# Current-gain cutoff frequency of a field-plated GaN HEMT with access resistances

## Question

A high-electron-mobility transistor has a gate-connected field plate, which adds to the gate–drain capacitance. Source and drain are reached through access resistances $R_s$ and $R_d$.

1. Derive the short-circuit current gain $h_{21}$ of the complete equivalent circuit.
2. Show that the cutoff frequency extrapolated from low frequency obeys
$$\frac{1}{2\pi f_T}=\frac{C_{gs}+C_{gd}}{g_m}\left[1+g_d(R_s+R_d)\right]+C_{gd}(R_s+R_d).$$
3. Confirm the result from the internal voltages, and find the delay added by the field plate.
4. Find the frequency at which the complete circuit has $|h_{21}|=1$.
5. Evaluate the results for a model device.

## Premises and conventions

**Circuit.** The intrinsic nodes are $G'$, $S'$ and $D'$. Between them lie these linear, frequency-independent elements:

- $C_{gs}$ between $G'$ and $S'$, and $C_{gd}$ between $G'$ and $D'$;
- an output conductance $g_d$ and a capacitance $C_{ds}$, both between $D'$ and $S'$;
- a current source $g_m v_1$ that drives current from $D'$ to $S'$, where $v_1=v_{G'}-v_{S'}$.

The resistances $R_g$, $R_s$ and $R_d$ join $G'$, $S'$ and $D'$ to the external gate, source and drain. All element values are positive. Gate leakage, lead inductances and pad capacitances are set to zero. The quantities $g_m$, $g_d$ and the capacitances are intrinsic: they refer to voltages between the primed nodes.

**Signals.** Small signals vary as $e^{j\omega t}$, and $s=j\omega$. The currents $i_g$ and $i_d$ are positive when they flow into the external gate and drain. The external source is the zero of potential. For $h_{21}$ the external drain is short-circuited to the source for the signal, so that
$$h_{21}=\left.\frac{i_d}{i_g}\right|_{v_D=v_S=0}.$$

**Cutoff frequency.** As $\omega\to0$ the gain will be found to follow $|h_{21}|\to 1/(\omega\tau)$. The frequency $f_T$ is where this low-frequency asymptote, extended upwards, reaches unity:
$$f_T=\frac{1}{2\pi\tau}.$$

**Abbreviations.**
$$C=C_{gs}+C_{gd},\qquad R=R_s+R_d,\qquad v_2=v_{D'}-v_{S'}.$$

## Solution 1: the complete current gain

**Step 1: intrinsic currents.** The gate current charges the two capacitances connected to $G'$. The voltage across $C_{gd}$ is $v_{G'}-v_{D'}=v_1-v_2$, hence
$$i_g=sC_{gs}v_1+sC_{gd}(v_1-v_2)=sC\,v_1-sC_{gd}\,v_2 .$$
The current entering $D'$ from the drain resistance supplies the current source, $g_d$, $C_{ds}$ and $C_{gd}$:
$$i_d=g_mv_1+(g_d+sC_{ds})v_2+sC_{gd}(v_2-v_1).$$
In the form $i_g=y_{11}v_1+y_{12}v_2$ and $i_d=y_{21}v_1+y_{22}v_2$, the coefficients are
$$y_{11}=sC,\quad y_{12}=-sC_{gd},\quad y_{21}=g_m-sC_{gd},\quad y_{22}=g_d+s(C_{gd}+C_{ds}).$$

**Step 2: the short circuit seen from inside.** By Kirchhoff's current law the current leaving through the source resistance is $i_g+i_d$. Therefore
$$v_{S'}=R_s(i_g+i_d),\qquad v_{D'}=-R_d\,i_d,$$
and the intrinsic drain–source voltage is
$$v_2=-R\,i_d-R_s\,i_g .$$
The external short circuit thus leaves a signal voltage between $D'$ and $S'$. The resistance $R_g$ appears in none of these equations. It changes the voltage needed to drive $i_g$, but not the ratio $i_d/i_g$.

**Step 3: elimination of $v_1$.** The gate equation gives
$$v_1=\frac{i_g-y_{12}v_2}{y_{11}}.$$
Inserted in the drain equation, this yields
$$i_d=\frac{y_{21}}{y_{11}}\,i_g+\frac{\Delta}{y_{11}}\,v_2,\qquad \Delta=y_{11}y_{22}-y_{12}y_{21}.$$

**Step 4: elimination of $v_2$.** Substituting $v_2$ from Step 2 and multiplying by $y_{11}$ gives
$$y_{11}i_d=y_{21}i_g-\Delta R\,i_d-\Delta R_s\,i_g .$$
Collecting the terms in each current,
$$h_{21}=\frac{y_{21}-R_s\Delta}{y_{11}+R\Delta}.$$

**Step 5: the determinant.** The two products are
$$y_{11}y_{22}=sCg_d+s^2C(C_{gd}+C_{ds}),\qquad -y_{12}y_{21}=sC_{gd}g_m-s^2C_{gd}^2 .$$
Since $CC_{gd}-C_{gd}^2=C_{gs}C_{gd}$, their sum is
$$\Delta=As+Bs^2,$$
$$A=Cg_d+C_{gd}g_m,\qquad B=C_{gs}C_{gd}+CC_{ds}.$$

**Step 6: result.** With
$$a=C_{gd}+R_sA,\qquad b=C+RA,$$
the current gain of the complete circuit is
$$\boxed{h_{21}(s)=\frac{g_m-as-R_sBs^2}{bs+RBs^2}}$$
No low-frequency approximation has been made up to this point.

## Solution 2: the extrapolated cutoff frequency

**Step 7: expansion of the reciprocal gain.** The gain itself diverges at $s=0$, but its reciprocal is regular there because $g_m\neq0$. To second order,
$$\frac{1}{h_{21}}=\frac{bs+RBs^2}{g_m-as-R_sBs^2}
=\frac{b}{g_m}\,s+\left(\frac{RB}{g_m}+\frac{ab}{g_m^2}\right)s^2+O(s^3).$$
The coefficient of $s$ is the delay $\tau=b/g_m$.

**Step 8: the magnitude.** For $s=j\omega$ the linear term is imaginary and the quadratic term is real. They add in quadrature, so the quadratic term first contributes to the squared magnitude at order $\omega^4$. The cross product of the linear and cubic terms is also of order $\omega^4$. Hence
$$\frac{1}{|h_{21}|^2}=\omega^2\tau^2+O(\omega^4),$$
which establishes the asymptote $1/(\omega\tau)$ used to define $f_T$.

**Step 9: the delay in circuit elements.** Inserting $A$ in $b$,
$$\tau=\frac{C+R(Cg_d+C_{gd}g_m)}{g_m}
=\frac{C}{g_m}(1+g_dR)+C_{gd}R .$$
With the abbreviations written out,
$$\boxed{\frac{1}{2\pi f_T}=\frac{C_{gs}+C_{gd}}{g_m}\left[1+g_d(R_s+R_d)\right]+C_{gd}(R_s+R_d)}$$

**Step 10: consequences.** The capacitance $C_{ds}$ enters through $B$, which first appears in the second-order coefficient. It therefore drops out of $f_T$. The access resistances enter $f_T$ through their sum. For $R=0$ the result reduces to
$$f_{T,\mathrm{int}}=\frac{g_m}{2\pi(C_{gs}+C_{gd})}.$$
For $R>0$ both added terms, $Cg_dR/g_m$ and $C_{gd}R$, are positive, so $f_T<f_{T,\mathrm{int}}$.

## Solution 3: internal voltages and the field plate

**Step 11: leading-order voltages.** The gate current $i_g=s(Cv_1-C_{gd}v_2)$ contains an overall factor $s$. To obtain $i_g/i_d$ to first order, it therefore suffices to know $v_2/v_1$ and $i_d/v_1$ at zeroth order. At that order
$$i_d=g_mv_1+g_dv_2,\qquad v_2=-Ri_d,$$
and consequently
$$i_d=\frac{g_mv_1}{1+g_dR},\qquad v_2=-\frac{g_mR}{1+g_dR}\,v_1 .$$
The first relation shows that $g_d$ diverts part of the source current away from the external drain. The second shows that $D'$ swings against $G'$, relative to $S'$.

**Step 12: the gate–drain swing.** The voltage across $C_{gd}$ is
$$v_1-v_2=Mv_1,\qquad M=1+\frac{g_mR}{1+g_dR}.$$
Hence $i_g=s(C_{gs}+MC_{gd})v_1$ to first order. Division by $i_d$ gives
$$\tau=\frac{1+g_dR}{g_m}\left(C_{gs}+MC_{gd}\right).$$
Since $(1+g_dR)(M-1)=g_mR$, this is
$$\tau=\frac{1+g_dR}{g_m}(C_{gs}+C_{gd})+C_{gd}R,$$
in agreement with Step 9. The term $C_{gd}R$ is thus the Miller contribution: it comes from the voltage swing that the access resistances create at $D'$ relative to $S'$.

**Step 13: delay of the field plate.** Let the plate contribute a capacitance $C_{fp}$ between $G'$ and $D'$, in parallel with a capacitance $C_u$ present without it:
$$C_{gd}=C_u+C_{fp}.$$
With the other elements held fixed, $\tau$ is linear in $C_{fp}$. The added delay is
$$\Delta\tau_{fp}=C_{fp}\left(\frac{1+g_dR}{g_m}+R\right)=\frac{1+g_dR}{g_m}\,M\,C_{fp}.$$
An equal increment of $C_{gs}$ would add $(1+g_dR)/g_m$ per unit capacitance. Capacitance placed between gate and drain therefore costs $M$ times as much delay as capacitance placed between gate and source.

## Solution 4: the unity-gain frequency of the complete circuit

**Step 14: squared magnitudes.** Setting $s=j\omega$ in Step 6, the numerator becomes $g_m+R_sB\omega^2-ja\omega$ and the denominator $-RB\omega^2+jb\omega$. Thus
$$|h_{21}|^2=\frac{(g_m+R_sB\omega^2)^2+a^2\omega^2}{R^2B^2\omega^4+b^2\omega^2}.$$

**Step 15: the crossing.** Equating numerator and denominator gives a quadratic equation in $\omega^2$:
$$c_2\omega^4+c_1\omega^2-g_m^2=0,$$
$$c_2=B^2(R^2-R_s^2)=B^2R_d(R_d+2R_s),\qquad c_1=b^2-a^2-2g_mR_sB .$$
Because $c_2>0$ and the constant term is negative, the two roots for $\omega^2$ are real and of opposite sign. The positive one is
$$\omega_u^2=\frac{-c_1+\sqrt{c_1^2+4c_2g_m^2}}{2c_2}
=\frac{2g_m^2}{c_1+\sqrt{c_1^2+4c_2g_m^2}} .$$
The actual unity-gain frequency is $f_u=\omega_u/(2\pi)$. It contains $C_{ds}$, and it contains $R_s$ and $R_d$ separately, whereas the extrapolated $f_T$ does not.

## Solution 5: numerical illustration

Consider a model GaN HEMT with a gate-connected field plate. All element values below are assumed totals for the whole device at one bias point.

| Element | Assumed value |
|---|---:|
| $g_m$ | 0.3 S |
| $g_d$ | 0.015 S |
| $C_{gs}$ | 1.2 pF |
| $C_u$ | 0.1 pF |
| $C_{fp}$ | 0.2 pF |
| $C_{ds}$ | 0.3 pF |
| $R_s$ | 0.5 Ω |
| $R_d$ | 2.5 Ω |

**Combined elements.** The gate–drain capacitance is $C_{gd}=C_u+C_{fp}=$ 0.300 pF. The total gate capacitance is $C=$ 1.50 pF, and the total access resistance is $R=$ 3 Ω.

**Delay contributions.**

| Contribution | Value |
|---|---:|
| $C/g_m$ | 5 ps |
| $Cg_dR/g_m$ | 0.225 ps |
| $C_{gd}R$ | 0.900 ps |
| Sum $\tau$ | 6.125 ps |

The extrapolated cutoff frequency is therefore
$$f_T=\frac{1}{2\pi\tau}.$$
Its value is **26.0 GHz**. Without the two access-resistance terms, the same intrinsic elements would give $f_{T,\mathrm{int}}=$ 31.8 GHz. Of the two added terms, the Miller term $C_{gd}R$ is the larger in this model.

**Cost of the field plate.** The swing factor is $M=$ 1.86, and the plate adds $\Delta\tau_{fp}=$ 1.30 ps. If $C_{fp}$ is removed while every other element is held fixed, the delay falls to 4.83 ps and the extrapolated cutoff frequency rises to 33.0 GHz.

The extrapolated cutoff frequency is plotted against the field-plate capacitance $C_{fp}$, once with the access resistances $R_s=$ 0.5 Ω and $R_d=$ 2.5 Ω and once for $R=0$, with all other elements held at their values in the table. Both curves fall as $C_{fp}$ grows, and the gap between them widens: the same plate costs more cutoff frequency when access resistances are present.

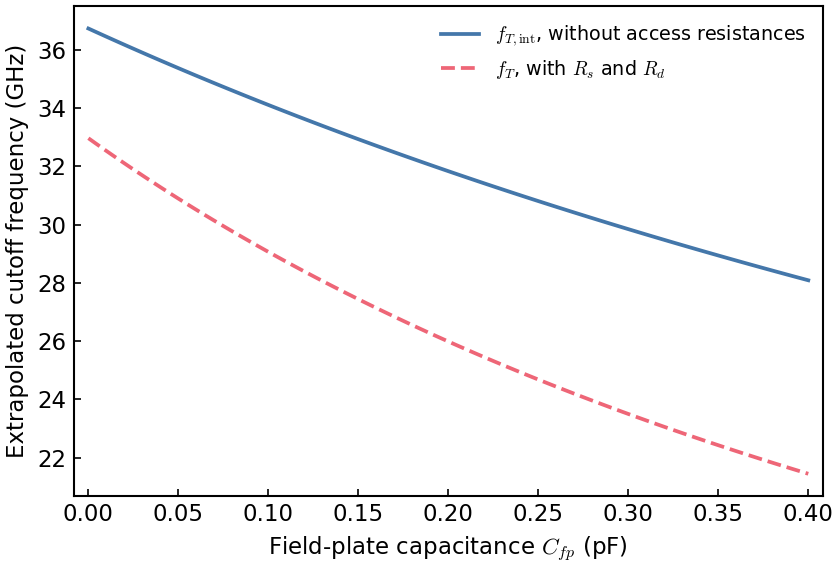

**Actual crossing.** The formula of Step 15 gives $f_u=$ 26.8 GHz. In this model the complete gain crosses unity above the extrapolated $f_T$, by 3.2 percent of $f_T$. This difference comes from the terms of higher order in frequency, which the definition of $f_T$ omits.